**Student:** Two silicon MOS dots are joined by a 10 µm polysilicon gate connected to nothing. Its charge cannot change, so how can one dot feel the other?

**Lecturer:** Through its potential. Take the smallest model: three nodes, dots 1 and 2 and the gate $f$. Assume each is an equipotential conductor with constant capacitances, and ground all other electrodes. The dots couple to the gate by capacitances $a$ and $b$, with no direct capacitance between them. The totals $C_1>a$, $C_2>b$ and $C_f>a+b$ include these couplings and the capacitances to ground. Charges and potentials obey

$$Q_1=C_1V_1-aV_f,\qquad Q_2=C_2V_2-bV_f,$$

$$Q_f=C_fV_f-aV_1-bV_2.$$

Eliminating $V_1$ and $V_2$ gives

$$V_f=\frac{Q_f+aQ_1/C_1+bQ_2/C_2}{C_*},\qquad C_*=C_f-\frac{a^2}{C_1}-\frac{b^2}{C_2}.$$

**Student:** That is a potential. I want an interaction energy.

**Lecturer:** Insert the potentials into $U=\tfrac12\sum_iQ_iV_i$:

$$U=\frac{Q_1^2}{2C_1}+\frac{Q_2^2}{2C_2}+\frac{(Q_f+aQ_1/C_1+bQ_2/C_2)^2}{2C_*}.$$

Keep four states, $Q_1=-n_1e$ and $Q_2=-n_2e$ with $n_1,n_2\in\{0,1\}$, and call their energies $U_{n_1n_2}$. The mutual charging energy is the extra cost of filling one dot when the other is occupied. This double difference picks out the $Q_1Q_2$ term:

$$E_m=U_{11}-U_{10}-U_{01}+U_{00}=\frac{e^2ab}{C_1C_2C_*}.$$

**Student:** Stray charge trapped on the gate would spoil that. And $C_*$ might vanish.

**Lecturer:** A fixed $Q_f$ contributes constant and linear terms, which cancel in the double difference. And $a^2/C_1<a$, $b^2/C_2<b$ give $C_*>C_f-a-b>0$. So $E_m$ is finite and repulsive.

**Student:** Does this match the general network statement?

**Lecturer:** For any number of conductors with a symmetric, invertible capacitance matrix $\mathbf C$, the energy is $U=\tfrac12\mathbf Q^T\mathbf C^{-1}\mathbf Q$, so $E_m=e^2(\mathbf C^{-1})_{12}$. Here

$$\mathbf C=\begin{pmatrix}C_1&0&-a\\0&C_2&-b\\-a&-b&C_f\end{pmatrix}.$$

The cofactor is $ab$ and the determinant is $C_1C_2C_*$, so the two agree:

$$E_m=\frac{e^2ab}{C_1C_2C_f-a^2C_2-b^2C_1}.$$

**Student:** I see no length in it.

**Lecturer:** Give the gate a length $L$ and a constant capacitance $c$ to ground per unit length, so $C_f=a+b+cL$. Then

$$E_m=\frac{e^2ab}{C_1C_2\,c\,(L+L_0)},\qquad L_0=\frac{a(1-a/C_1)+b(1-b/C_2)}{c}.$$

For $L\gg L_0$ this approaches $E_\infty=e^2ab/(C_1C_2cL)$, with $E_\infty/E_m=1+L_0/L$.

**Student:** So it is just Coulomb's $1/r$.

**Lecturer:** No, $L$ enters through the gate's capacitance. A side branch that adds capacitance to ground lowers $E_m$ without moving either dot.

**Student:** Does anything survive at 10 µm?

**Lecturer:** Assume the model values $C_1=$ 10 aF, $C_2=$ 12 aF, $a=$ 2 aF, $b=$ 3 aF and $c=$ 100 aF/µm. Then $C_f=$ 1005 aF and $L_0=$ 38.5 nm. With $Q_f=0$ we have $U_{00}=0$ and

- $U_{10}=$ 8.01408 meV,
- $U_{01}=$ 6.68072 meV,
- $U_{11}=$ 14.70278 meV.

The double difference is $E_m=$ 7.98 µeV, or $E_m/h=$ 1.93 GHz. Changing the length in this model gives:

| $L$ (µm) | $E_m$ (µeV) | $E_\infty$ (µeV) |
|---|---|---|
| 0.1 | 578 | 801 |
| 1 | 77.1 | 80.1 |
| 10 | 7.98 | 8.01 |

**Student:** You never assumed weak coupling.

**Lecturer:** The $1/L$ law needs just $L\gg L_0$. Weak coupling, $a^2/C_1+b^2/C_2\ll C_f$, lets you replace $C_*$ by $C_f$:

$$E_m\approx\frac{a}{C_1}\,\frac{b}{C_2}\,\frac{e^2}{C_f}.$$

This product of two lever arms and the gate's $e^2/C_f$ falls short of $E_m$ by the fraction $(a^2/C_1+b^2/C_2)/C_f$, which is 0.11% for our 10 µm model gate.

The gate length $L$ is varied in the plot, which compares $E_m$ with both approximations while $C_1$, $C_2$, $a$, $b$ and $c$ keep their model values. For $L\gg L_0=$ 38.5 nm all three curves merge into the $1/L$ law. Near $L_0$ and below, $E_m$ bends away from $E_\infty$, which overestimates it by the factor $1+L_0/L$, while the weak-coupling form follows the bend and stays a little too low.

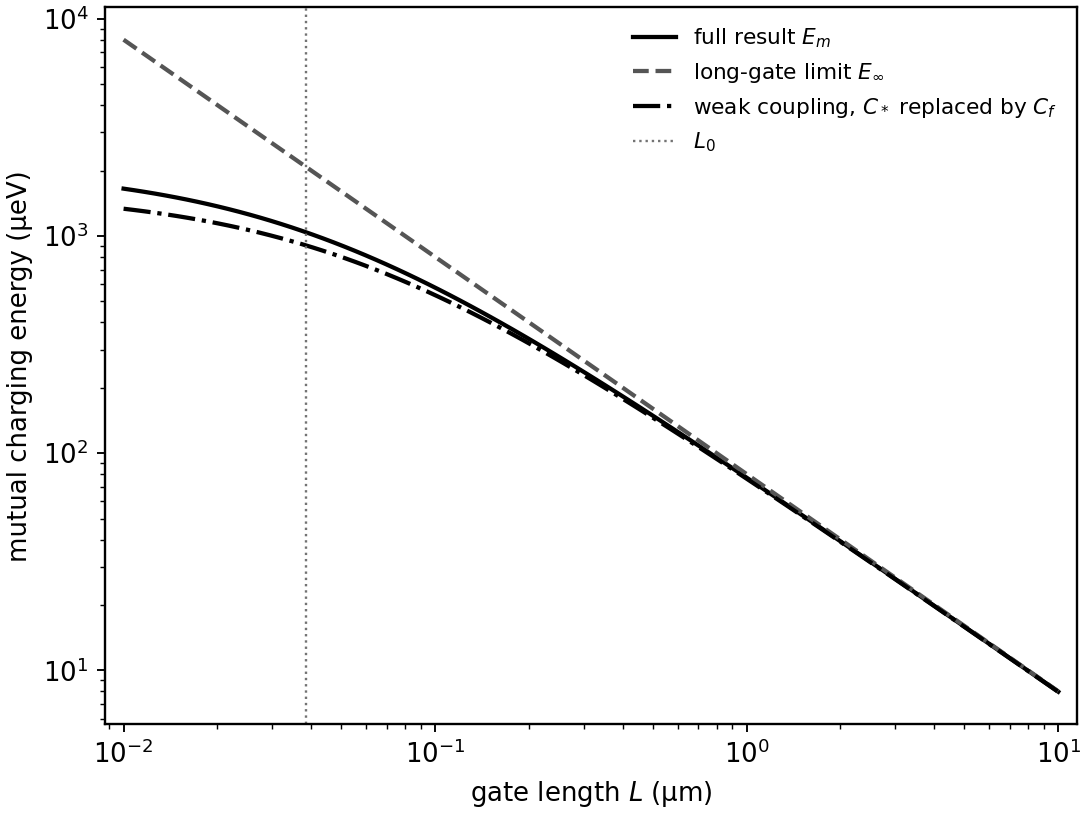

